# The Newton functional as the once-iterated Kohn functional

I derive the Newton functional for the transition amplitude by inserting once-iterated trial states into the Kohn functional. From this identity I obtain its stationarity, its error, and its value for scaled plane waves.

## Premises and conventions

A particle of mass $m$ has the Hamiltonian $H=H_0+V$ with $H_0=-\hbar^2\nabla^2/2m$. Its energy is $E=\hbar^2k^2/2m$ with $k\ge0$. The initial and final wave vectors $\mathbf k$ and $\mathbf k'$ both have length $k$. I take plane waves without a normalising factor, $\langle\mathbf r|\mathbf k\rangle=e^{i\mathbf k\cdot\mathbf r}$, and brackets are integrals over all space.

I call a function short-ranged if its modulus is bounded by $Ce^{-r/\ell}/r$, with some constant $C$ and a fixed length $\ell$. My first premise is that $V$ is real, local and short-ranged, and that it is continuous and nonzero for $r>0$.

The free Green operator is the outgoing one, with the symmetric kernel

$$G_0(\mathbf r,\mathbf r')=-\frac{m}{2\pi\hbar^2}\,\frac{e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|},\qquad (E-H_0)\,G_0\,\rho=\rho \tag{1}$$

for any short-ranged source $\rho$. At large $r$ I expand $|\mathbf r-\mathbf r'|\simeq r-\hat{\mathbf r}\cdot\mathbf r'$ and find

$$(G_0\rho)(\mathbf r)\simeq-\frac{m}{2\pi\hbar^2}\,\frac{e^{ikr}}{r}\,\langle k\hat{\mathbf r}|\rho\rangle . \tag{2}$$

The operator $G_0$ turns a short-ranged function into a bounded one, and $V$ turns a bounded function into a short-ranged one. Every bracket below pairs a bounded function with a short-ranged one and converges absolutely as a multiple integral. By Fubini's theorem I may therefore evaluate a chain such as $VG_0VG_0V$ from either end.

My second premise is that the Lippmann–Schwinger equations

$$|\Psi^+\rangle=|\mathbf k\rangle+G_0V|\Psi^+\rangle,\qquad \langle\Psi^-|=\langle\mathbf k'|+\langle\Psi^-|VG_0 \tag{3}$$

have unique bounded solutions, which I call the scattering states. The same outgoing $G_0$ stands in both equations, because the bra is the complex conjugate of a ket with incoming spherical waves. Applying $E-H_0$ to the first equation gives $(H-E)|\Psi^+\rangle=0$. Comparison with (2) gives the transition amplitude $T$ and the scattering amplitude $f$, the coefficient of $e^{ikr}/r$ in the direction of $\mathbf k'$:

$$T=\langle\mathbf k'|V|\Psi^+\rangle,\qquad f=-\frac{m}{2\pi\hbar^2}\,T . \tag{4}$$

Capital $\Psi^\pm$ denotes the scattering states. Lower-case $\chi^\pm$ and $\psi^\pm$ denote trial states, and I vary bra and ket independently.

## Step 1. The Kohn functional

A trial state for the Kohn functional consists of the plane wave with unit coefficient and a scattered wave. I call a pair admissible if

$$|\chi^+\rangle=|\mathbf k\rangle+G_0|\rho\rangle,\qquad \langle\chi^-|=\langle\mathbf k'|+\langle\sigma|G_0 \tag{5}$$

with short-ranged sources $\rho$ and $\sigma$. The scattering states are admissible, with $|\rho\rangle=V|\Psi^+\rangle$ and $\langle\sigma|=\langle\Psi^-|V$.

By (2), the transition amplitude read from the tail of $\chi^+$ is

$$t[\chi^+]=\langle\mathbf k'|\rho\rangle . \tag{6}$$

The Kohn functional adds to it a term that measures the failure of $\chi^+$ to solve the Schrödinger equation:

$$\mathcal K[\chi^-,\chi^+]=t[\chi^+]+\langle\chi^-|H-E|\chi^+\rangle . \tag{7}$$

By convention $H-E$ acts to the right. Since $E-H_0$ annihilates the plane wave and returns $\rho$ from $G_0\rho$,

$$(H-E)|\chi^+\rangle=V|\chi^+\rangle-|\rho\rangle . \tag{8}$$

The right side is short-ranged, so the bracket in (7) exists.

## Step 2. The error of the Kohn functional

I write $\chi^\pm=\Psi^\pm+\delta\chi^\pm$. The plane waves cancel in the difference, so $|\delta\chi^+\rangle=G_0|\delta\rho\rangle$ with $|\delta\rho\rangle=|\rho\rangle-V|\Psi^+\rangle$. Equations (4) and (6) give $t=T+\langle\mathbf k'|\delta\rho\rangle$. Because $H-E$ annihilates $\Psi^+$,

$$\mathcal K=T+\langle\mathbf k'|\delta\rho\rangle+\langle\Psi^-|H-E|\delta\chi^+\rangle+\langle\delta\chi^-|H-E|\delta\chi^+\rangle .$$

Two terms are linear in the error. For the second of them I use (1) to write $(H-E)|\delta\chi^+\rangle=-(1-VG_0)|\delta\rho\rangle$. The bra equation in (3) says that $\langle\Psi^-|(1-VG_0)=\langle\mathbf k'|$. Hence

$$\langle\Psi^-|H-E|\delta\chi^+\rangle=-\langle\mathbf k'|\delta\rho\rangle ,$$

and the two linear terms cancel. What remains is

$$\mathcal K[\chi^-,\chi^+]=T+\langle\delta\chi^-|H-E|\delta\chi^+\rangle . \tag{9}$$

I have dropped no term, so (9) holds for errors of any size. The error of $\mathcal K$ is bilinear in the errors of the two states, and $\mathcal K$ is therefore stationary at the scattering states, where it equals $T$.

## Step 3. One iteration

Now I take any two bounded continuous functions $\psi^\pm$, with no condition on their form at large $r$. I insert each once into the right side of (3):

$$|\chi^+\rangle=|\mathbf k\rangle+G_0V|\psi^+\rangle,\qquad \langle\chi^-|=\langle\mathbf k'|+\langle\psi^-|VG_0 . \tag{10}$$

This is the form (5) with the short-ranged sources $|\rho\rangle=V|\psi^+\rangle$ and $\langle\sigma|=\langle\psi^-|V$. The iterated pair is thus admissible whatever the tails of $\psi^\pm$ are. Equations (6) and (8) become

$$t=\langle\mathbf k'|V|\psi^+\rangle,\qquad (H-E)|\chi^+\rangle=V|\mathbf k\rangle-V|\psi^+\rangle+VG_0V|\psi^+\rangle .$$

I multiply the second expression by the two parts of $\langle\chi^-|$ in turn. The plane wave gives

$$\langle\mathbf k'|V|\mathbf k\rangle-\langle\mathbf k'|V|\psi^+\rangle+\langle\mathbf k'|VG_0V|\psi^+\rangle ,$$

and the scattered part $\langle\psi^-|VG_0$ gives

$$\langle\psi^-|VG_0V|\mathbf k\rangle-\langle\psi^-|VG_0V|\psi^+\rangle+\langle\psi^-|VG_0VG_0V|\psi^+\rangle .$$

In the sum (7), the trial amplitude $t$ cancels the middle term of the first line. The five remaining terms are the Newton functional,

$$\begin{aligned}\mathcal N[\psi^-,\psi^+]={}&\langle\mathbf k'|V|\mathbf k\rangle+\langle\mathbf k'|VG_0V|\psi^+\rangle+\langle\psi^-|VG_0V|\mathbf k\rangle\\&-\langle\psi^-|VG_0V-VG_0VG_0V|\psi^+\rangle .\end{aligned} \tag{11}$$

I have thus shown, for every bounded continuous pair $\psi^\pm$ and its iterate (10),

$$\boxed{\;\mathcal N[\psi^-,\psi^+]=\mathcal K[\chi^-,\chi^+]\;} \tag{12}$$

The kinetic energy has disappeared through (1), so (11) requires no derivative of a trial function.

## Step 4. Stationarity of the Newton functional

By (3), the iteration (10) maps the scattering states onto themselves. With $\delta\psi^\pm=\psi^\pm-\Psi^\pm$, subtraction of (3) from (10) gives

$$|\delta\chi^+\rangle=G_0V|\delta\psi^+\rangle,\qquad\langle\delta\chi^-|=\langle\delta\psi^-|VG_0 .$$

From (1) it follows that $(H-E)|\delta\chi^+\rangle=-(V-VG_0V)|\delta\psi^+\rangle$. I insert this into (9) and use (12):

$$\mathcal N[\psi^-,\psi^+]=T-\langle\delta\psi^-|VG_0V-VG_0VG_0V|\delta\psi^+\rangle . \tag{13}$$

So $\mathcal N$ is stationary at the scattering states. It equals $T$ as soon as either one of the two trial states is the scattering state.

For the converse I vary the bra in (11):

$$\delta\mathcal N=\langle\delta\psi^-|VG_0V|R\rangle,\qquad |R\rangle=|\mathbf k\rangle+G_0V|\psi^+\rangle-|\psi^+\rangle .$$

If this vanishes for every variation, then $VG_0VR=0$. Since $V$ is nonzero for $r>0$, I may divide by it and get $G_0VR=0$. Applying $E-H_0$ gives $VR=0$, and a second division gives $R=0$. This is the ket equation in (3), so $\psi^+=\Psi^+$ by uniqueness. Varying the ket gives $\psi^-=\Psi^-$ in the same way. Under unrestricted variations, $\mathcal N$ has no other stationary point.

## Step 5. Scaled plane waves

I define the Born terms

$$T_n=\langle\mathbf k'|V(G_0V)^{n-1}|\mathbf k\rangle$$

and choose $|\psi^+\rangle=\alpha|\mathbf k\rangle$ and $\langle\psi^-|=\beta\langle\mathbf k'|$ with complex numbers $\alpha$ and $\beta$. By (10), the corresponding Kohn trial state is the plane wave plus $\alpha$ times the first-order scattered wave. Equation (11) becomes

$$\mathcal N(\alpha,\beta)=T_1+(\alpha+\beta)\,T_2-\alpha\beta\,(T_2-T_3). \tag{14}$$

The choice $\alpha=\beta=1$ gives the third-order Born sum $T_1+T_2+T_3$. To find the stationary point I assume $T_2\ne0$ and $T_2\ne T_3$. The conditions

$$\frac{\partial\mathcal N}{\partial\beta}=T_2-\alpha(T_2-T_3)=0,\qquad\frac{\partial\mathcal N}{\partial\alpha}=T_2-\beta(T_2-T_3)=0$$

give $\alpha=\beta=T_2/(T_2-T_3)$. The linear term of (14) is then $2T_2^2/(T_2-T_3)$, and the bilinear term removes half of it:

$$\boxed{\;\mathcal N_{\rm st}=T_1+\frac{T_2^2}{T_2-T_3}\;} \tag{15}$$

To identify this expression I replace $V$ by $\lambda V$, which turns $T_n$ into $\lambda^nT_n$. Since $G_0V$ is a bounded operator on bounded functions, iteration of (3) converges for small $\lambda$ and gives $T(\lambda)=\sum_{n\ge1}\lambda^nT_n$. The $[2/1]$ Padé approximant of $T(\lambda)$ is a quadratic polynomial divided by a linear one whose expansion agrees with this series through $\lambda^3$. With $\tau=T_3/T_2$, equation (15) reads

$$\mathcal N_{\rm st}(\lambda)=\frac{\lambda T_1+\lambda^2(T_2-\tau T_1)}{1-\lambda\tau}=\lambda T_1+\lambda^2T_2+\lambda^3T_3+\lambda^4\frac{T_3^2}{T_2}+\dots \tag{16}$$

The degrees and the first three coefficients are as required, so (15) is the $[2/1]$ Padé approximant.

The error formula reproduces the fourth-order mismatch. At the stationary point $\alpha=1/(1-\lambda\tau)$, so $|\delta\psi^+\rangle=\lambda(\tau-G_0V)|\mathbf k\rangle+O(\lambda^2)$, and likewise for the bra. Then (13) gives, at leading order,

$$\mathcal N_{\rm st}-T=-\lambda^4(\tau^2T_2-2\tau T_3+T_4)=\lambda^4\left(\frac{T_3^2}{T_2}-T_4\right),$$

in agreement with (16). From here on I set $\lambda=1$.

## Step 6. The Yukawa potential at zero energy

A hole of charge $+e$ and an ionised acceptor of charge $-e$, in a medium of dielectric constant $\varepsilon_r$ with screening length $\ell$, interact in my model through

$$V(r)=-\frac{e^2}{4\pi\varepsilon_r\varepsilon_0}\,\frac{e^{-r/\ell}}{r}.$$

This potential satisfies the first premise. I introduce

$$x=\frac r\ell,\qquad w(x)=\frac{e^{-x}}{x},\qquad a^*=\frac{4\pi\varepsilon_r\varepsilon_0\hbar^2}{me^2},\qquad g=\frac{2\ell}{a^*},$$

so that $2m\ell^2V/\hbar^2=-g\,w$. I take $k=0$. The plane wave is then the constant 1, and I use real, spherically symmetric states $\psi=u(x)/x$.

I express amplitudes as $F=f/\ell$, which by (4) means multiplying every bracket by $-m/2\pi\hbar^2\ell$. The bracket of $V$ between two states with radial functions $u_1$ and $u_2$ becomes $g\int_0^\infty w\,u_1u_2\,dx$. The angular average of $1/|\mathbf r-\mathbf r'|$ is $1/\max(r,r')$, so $G_0V$ acts on radial functions as

$$u(x)\;\longmapsto\;g\int_0^\infty\min(x,y)\,w(y)\,u(y)\,dy . \tag{17}$$

I use the trial functions

$$\psi_n=\frac{n^2}{g}\,e^{-(n-1)x},\qquad n=1,2,\dots,$$

of which the first is a scaled plane wave. Under (17), $\psi_n$ goes over into the radial function

$$\varphi_n(x)=n^2\int_0^xy\,e^{-ny}\,dy+n^2x\int_x^\infty e^{-ny}\,dy=1-e^{-nx}.$$

The first term of (11) becomes $g\int_0^\infty wx^2\,dx=g$. The bracket of $VG_0V$ between the plane wave and $\psi_n$ becomes $g\,d_n$. Between $\psi_j$ and $\psi_n$, the brackets of $VG_0V$ and $VG_0VG_0V$ become $A_{jn}$ and $gB_{jn}$. Here

$$d_n=\int_0^\infty e^{-x}\varphi_n\,dx=\frac{n}{n+1},\qquad A_{jn}=\int_0^\infty j^2e^{-jx}\varphi_n\,dx=\frac{jn}{j+n},$$

$$B_{jn}=\int_0^\infty w\,\varphi_j\varphi_n\,dx=\ln\frac{(j+1)(n+1)}{j+n+1}.$$

The last result follows from two uses of Frullani's integral, $\int_0^\infty(e^{-px}-e^{-qx})\,dx/x=\ln(q/p)$ for positive $p$ and $q$.

Both matrices are symmetric, so the bra and ket obey the same stationarity equations, and I give both the form $\sum_{n=1}^Mc_n\psi_n$. The Newton functional is then

$$F[c]=g+2g\,d^{\mathsf T}c-c^{\mathsf T}(A-gB)\,c . \tag{18}$$

I can check (12) on this case. The iterated radial function is $u=x+\sum_nc_n\varphi_n$, its tail is $x+\sum_nc_n$, and (7) takes the form

$$F[c]=\sum_nc_n+\int_0^\infty u\,(u''+g\,w\,u)\,dx .$$

The integral $\int_0^\infty x\,\varphi_n''\,dx=-1$ cancels the first sum. Since $\int_0^\infty\varphi_j\varphi_n''\,dx=-A_{jn}$, the remaining terms are those of (18).

The stationary point of (18) satisfies $(A-gB)\,c=g\,d$, and the stationary value is

$$F^{(M)}=g+g^2\,d^{\mathsf T}(A-gB)^{-1}d . \tag{19}$$

The plane wave is $g\psi_1$, so the scaled Born terms are $F_1=g$, $F_2=g^2/2$ and $F_3=g^3\ln(4/3)$. For $M=1$, equations (15) and (19) both give

$$F^{(1)}=g+\frac{g^2/2}{1-2g\ln(4/3)} . \tag{20}$$

## Step 7. The sign of the error at zero energy

Let $v$ be the error of the iterated radial function. It vanishes at the origin and tends to a constant, with an exponentially decaying derivative. After one integration by parts, (9) becomes

$$F-F[c]=Q[v],\qquad Q[v]=\int_0^\infty\left(v'^2-g\,w\,v^2\right)dx .$$

I write $v(x)=\int_0^xv'(y)\,dy$ and define $W(y)=\int_y^\infty w\,dx$. The Cauchy–Schwarz inequality gives

$$\int_0^\infty w\,v^2\,dx=\int_0^\infty\!\!\int_0^\infty v'(y)\,v'(z)\,W(\max(y,z))\,dy\,dz\le\eta\int_0^\infty v'^2\,dx ,$$

where $\eta^2$ is the double integral of the squared kernel. Two integrations by parts and Frullani's integral yield

$$\eta^2=2\int_0^\infty yW^2\,dy=2\int_0^\infty y\,e^{-y}W\,dy=2\int_0^\infty w\left[1-(1+y)e^{-y}\right]dy=2\ln2-1 .$$

Thus $Q$ is positive definite for $g<g_0=1/\eta$, where $g_0$ = 1.609. In this range I draw three consequences.

- A bounded solution of the homogeneous equation $\psi=G_0V\psi$ would make $Q$ vanish, or $Q$ plus a positive centrifugal term in a higher partial wave. There is therefore no nonzero solution, and the Fredholm alternative secures the second premise.
- Every $F[c]$ is a lower bound on $F$.
- Since $c^{\mathsf T}(A-gB)\,c=Q[\sum_nc_n\varphi_n]$, the stationary point of (18) is a maximum, and enlarging the basis cannot lower it.

The third-order Born sum is the value of (18) for $M=1$ and $c_1=g$. Hence

$$F_1+F_2+F_3\le F^{(1)}\le F^{(2)}\le F\qquad(g<g_0). \tag{21}$$

## Numerical illustration: a hole and an acceptor in silicon

I take the static dielectric constant of Si as 11.7, a compiled value for 300 K (Ioffe Institute). I model the holes by one isotropic parabolic band with an assumed mass of 0.3 electron masses, and I use three assumed screening lengths, 0.5, 1.0 and 1.5 nm. The results are those of this model. The length $a^*$ is 2.06 nm, and all three couplings lie below $g_0$.

For a comparison that uses no trial functions, I solve the radial form of (3) on the grid $x_j=e^{s+jh}$, with $j=0,\dots,39$, $s$ = −6.5 and $h$ = 0.25. The trapezoidal rule in $\ln x$, applied to (17) and (4), gives

$$u_i=x_i+gh\sum_j\min(x_i,x_j)\,e^{-x_j}\left(1-\frac{h}{12}\delta_{ij}\right)u_j,\qquad F_{\rm grid}=gh\sum_jx_je^{-x_j}u_j .$$

The diagonal factor is the leading Euler–Maclaurin correction for the kink of $\min(x,y)$, whose slope in $\ln y$ drops by $x$ at $y=x$. The table lists the zero-energy amplitude $f=\ell F$ in nm.

| $\ell$ (nm) | $g$ | Third-order Born sum | Padé form (20) | Two functions, (19) | Grid |
|---|---|---|---|---|---|
| 0.5 | 0.485 | 0.3173 | 0.3237 | 0.3239 | 0.3239 |
| 1.0 | 0.969 | 1.700 | 2.030 | 2.054 | 2.054 |
| 1.5 | 1.45 | 5.091 | 11.87 | 13.52 | 13.52 |

The three trial values increase in the order required by (21), and the two-function value agrees with the grid value to within half a percent in each row. In order of increasing coupling, the Born sum falls short of the grid value by 2.0, 17 and 62 percent. The Padé form, built from the same three Born terms, falls short by 0.078, 1.2 and 12 percent.

How far in the coupling does each approximation hold? The figure shows the three trial values of the zero-energy amplitude, divided by the first Born term $F_1=g$, as functions of $g$, with the three grid values as points and a line at $g_0$ = 1.609, below which I have proved (21). The curves coincide at weak coupling, but the Born sum misses the steep rise towards $g_0$, the Padé form follows most of it, and the two-function curve meets all three grid points.

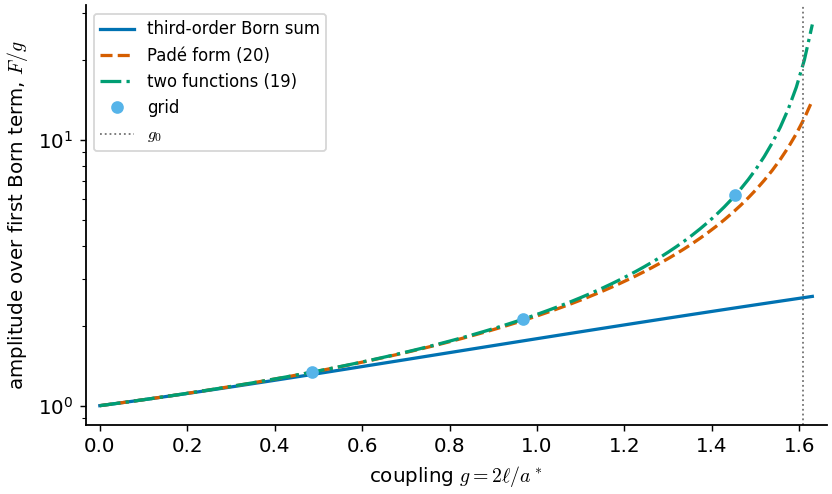

At zero energy the scattering is isotropic and the total cross section is $4\pi f^2$. The trial amplitudes are positive, so (21) makes their cross sections lower bounds too. For $\ell$ = 1.0 nm the Born sum gives 36.3 nm² and the Newton functional with scaled plane waves gives 51.8 nm², against 53.0 nm² from the grid.